CENTROID NOISE AND THE WIDTH OF THE WINDOW
Margin comments on one line of overlay theory

The line commented on: "For a background-subtracted line image of total signal S, centred in a window of width W that holds n pixels with independent noise σ, the centroid error is approximately (σW/S)√(n/12). At fixed pixel pitch it grows as W^(3/2)."

1. Beside "background-subtracted line image"

Take an isolated trench in a silicon dioxide film, imaged darker than the flat field around it. Let I_j be the reading of pixel j and B the field level, taken as known. The subtracted datum is

d_j = B − I_j = s_j + e_j.

Here s_j is the noise-free trench signal and e_j is the noise. Subtracting from B turns the dark trench into a positive signal. It reverses the sign of the camera noise and leaves its variance unchanged.

The premises on the noise are: mean zero, the same standard deviation σ in every pixel, and independence between pixels. The premise on the signal is that the window contains the whole trench image and no other feature. Then

S = Σ s_j > 0

does not change when the window is widened, because every added pixel has s_j = 0. All sums run over the n pixels of the window.

2. Beside "window of width W"

Let p be the pixel pitch on the wafer scale, and n ≥ 2. With the origin at the window centre, the pixel centres are

x_j = [j − (n − 1)/2] p,  j = 0, 1, …, n − 1.

The width counts whole pixels, edge to edge, so W = np. The distance between the first and last pixel centres is W − p. The positions are symmetric about the origin, hence Σ x_j = 0.

3. Beside "centroid"

The estimator is the ratio

X = Σ x_j d_j / Σ d_j.

Both sums contain noise. Let a = Σ x_j s_j / S be the noise-free centroid, and write E = Σ e_j. Subtracting a from X gives

X − a = [Sa + Σ x_j e_j − a(S + E)] / (S + E)
   = M / (S + E),

with M = Σ (x_j − a) e_j.

No approximation has been made so far. The noise in the denominator has had one effect on the numerator: the lever arm of each pixel is measured from the line, as x_j − a, and not from the window centre.

4. Beside "approximately": the first of two approximations

Replace S + E by S. The error of this replacement follows from

M/(S + E) − M/S = −(M/S) · E/(S + E).

If |E| ≤ ηS with η < 1, then |S + E| ≥ (1 − η)S, and the right-hand side is at most η/(1 − η) times |M/S| in magnitude. Since E is a sum of n independent terms, its standard deviation is σ√n. The premise of the first approximation is therefore

σ√n / S ≪ 1.

Under it, the centroid deviation is the linear form M/S.

5. Beside "error"

The word stands for the standard deviation δ of the linear form M/S. Because the e_j have mean zero, so has M. Because they are independent, the cross terms in the mean of M² vanish, and

δ² = (σ²/S²) Σ (x_j − a)².

"Centred" means a = 0. A trench image symmetric about the window centre meets this condition, since the terms x_j s_j then cancel in pairs. So

δ² = (σ²/S²) Σ x_j².

The shape of the line has dropped out. The signal enters through its sum S alone.

6. Beside the missing sum

Expand the square and use Σ j = n(n − 1)/2 and Σ j² = (n − 1)n(2n − 1)/6:

Σ x_j² / p² = Σ j² − (n − 1) Σ j + n(n − 1)²/4
   = (n − 1)n(2n − 1)/6 − n(n − 1)²/4
   = n(n − 1)[2(2n − 1) − 3(n − 1)]/12
   = n(n² − 1)/12.

Therefore

δ = (σp/S) √[n(n² − 1)/12].

With p = W/n this becomes

δ = (σW/S) √(n/12) √(1 − 1/n²).

7. Beside "√(n/12)": the second approximation

The quoted formula leaves out the factor √(1 − 1/n²). For 0 ≤ u ≤ 1 one has 1 − u ≤ √(1 − u) ≤ 1, so the omission changes δ by a fraction of at most 1/n². The premise is n ≫ 1.

The number 12 has a direct reading. The mean square of the pixel positions is

(1/n) Σ x_j² = (W² − p²)/12.

The term W²/12 is the variance of a uniform distribution over the window, and p²/12 is that of a uniform distribution over one pixel. Replacing the sum by an integral over the window would miss the second term.

8. A check that can be done by hand

Take three pixels at −p, 0 and p, a signal centred on the middle one, and noise values +σ or −σ with equal probability. Let σ < S/3, so that no denominator can vanish. The centroid is X = p(e₂ − e₀)/(S + E).

In half of the eight cases e₀ = e₂, and X = 0. In the other half the outer noises cancel in E, which leaves E = e₁ = ±σ, while the numerator is ±2pσ. The mean square is therefore

⟨X²⟩ = p²σ² [1/(S + σ)² + 1/(S − σ)²].

For small σ/S this tends to 2p²σ²/S². The formula of comment 6 gives the same, since n(n² − 1)/12 = 2 for n = 3.

9. Beside "grows as W^(3/2)"

Hold p, σ and S fixed and insert n = W/p in the quoted formula:

δ ≈ σ W^(3/2) / (S √(12p)).

One power of W comes from the lever arm. The remaining half power comes from the number of independent noise terms.

The growth can be followed pixel by pixel. Add one pixel at each end of the window. Their centres lie at ±(n + 1)p/2, so they add

Δ(δ²) = (σ²/S²) · 2 · [(n + 1)p/2]² = σ²p²(n + 1)²/(2S²).

These pixels carry no trench signal, yet each added pair contributes more variance than the pair before it. Summing terms that grow as n² gives a variance that grows as n³, and hence an error that grows as n^(3/2).

At finite n the logarithmic slope follows from ln δ = constant + ½ ln n + ½ ln(n² − 1), with n treated as a continuous variable:

d ln δ / d ln n = ½ + n²/(n² − 1) = 3/2 + 1/(n² − 1).

The slope approaches 3/2 from above.

10. Beside "at fixed pixel pitch"

S is a sum of pixel readings and not an area under a profile. Suppose that the pitch is changed while the area A₀ = pS and the noise σ of each pixel stay fixed. Then S = A₀/p, and the quoted formula becomes

δ ≈ σ W^(3/2) √p / (√12 A₀).

At fixed S the error varies as p^(−1/2). At fixed A₀ it varies as p^(+1/2). The dependence on W is the same in both cases, but a statement about the pitch needs to say which quantity is held.

11. Beside "centred"

If the line sits at a ≠ 0, the cross term −2a Σ x_j vanishes and the sum in comment 5 becomes

Σ (x_j − a)² = p² n(n² − 1)/12 + na².

Hence

δ² = (σ²W²n / 12S²) [1 − 1/n² + 12a²/W²].

Decentring raises the noise. It also admits an error of the field level. Let every datum carry the same small offset b. To first order the centroid then moves by

(b/S) Σ (x_j − a) = −nab/S.

For positive b this is a pull towards the window centre, and it vanishes for a = 0. The premise that B is known can thus be relaxed to first order for a centred line, but not for a decentred one.

12. Beside "error", once more: the tail of the ratio

Let the noise now be Gaussian and the line centred. The covariance of M and E is σ² Σ x_j = 0. Jointly Gaussian variables with zero covariance are independent, so for a given E the mean square of X is

⟨X²⟩ at given E = S²δ²/(S + E)².

The probability density of S + E is positive and continuous at zero. The average of 1/(S + E)² over all E therefore diverges, and the full variance of X is infinite. This is why comment 5 defines the error through M/S.

A finite statement follows from restricting E. Among images with |E| ≤ ηS and η < 1, the root-mean-square centroid deviation lies between δ/(1 + η) and δ/(1 − η). Choosing ηS = 5σ√n excludes a fraction 5.7 × 10⁻⁷ of the images.

13. Numbers for an oxide trench in a wide processing window

The following is a model image of a trench in silicon dioxide, and its results belong to the model. The assumed pixel pitch is p = 50 nm. The assumed trench image covers m = 20 pixels, a width w = mp = 1000 nm, with the profile

s(x) = A cos²(πx/w) for |x| < w/2, and zero outside.

The assumed peak depth is A = 200 counts and the assumed noise is σ = 2 counts per pixel.

Total signal. Write cos² as half of 1 + cos(2πx/w). The m pixel centres spread the phase 2πx/w evenly over one full turn, so the cosine terms sum to zero. Then S = Am/2 = 2000 counts.

Two windows are centred on the trench. Both contain its whole image.

Close window: n = 40, W = 2.00 µm.
Full formula of comment 6: δ = 3.650 nm.
Quoted formula: 3.651 nm.

Wide processing window: n = 160, W = 8.00 µm.
Full formula of comment 6: δ = 29.21 nm.
Quoted formula: 29.21 nm.

The window has widened by a factor of 4.0. The W^(3/2) law gives an error ratio of 8.000, and the full formula gives 8.002.

The first approximation is tested in the wide window, where σ√n/S = 0.0126. With Gaussian noise and the five-standard-deviation restriction of comment 12, η = 0.0632. The bounds on the root-mean-square deviation are 27.47 nm and 31.18 nm. Averaging S²δ²/(S + E)² over the restricted Gaussian distribution of E gives 29.22 nm, between the two.

The trench, its signal and the noise per pixel are the same in both windows. The increase from 3.65 nm to 29.2 nm comes entirely from the added pixels of flat oxide field.

The plot below shows the centroid error δ of the quoted formula against the window width W, with p = 50 nm, σ = 2 counts per pixel and S = 2000 counts held fixed; the points give the full formula in the two windows. The curve steepens as the window widens, and both points lie on it at the scale of the plot.

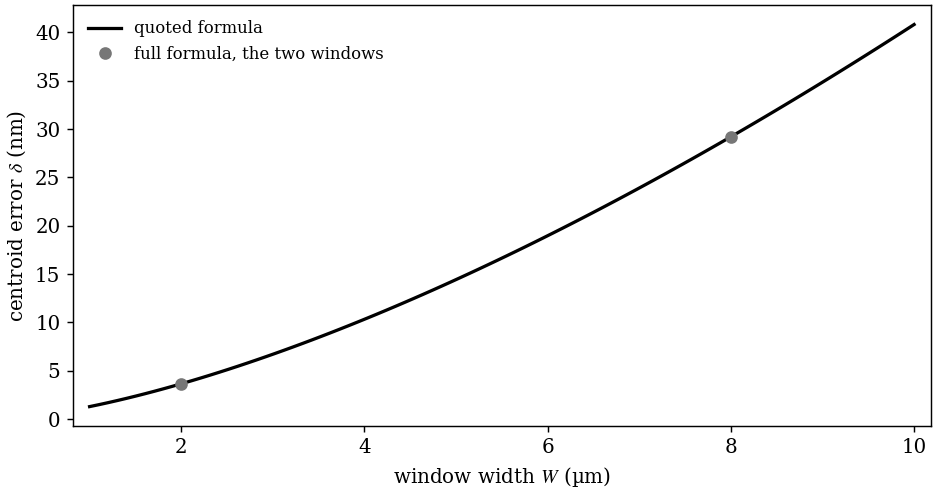

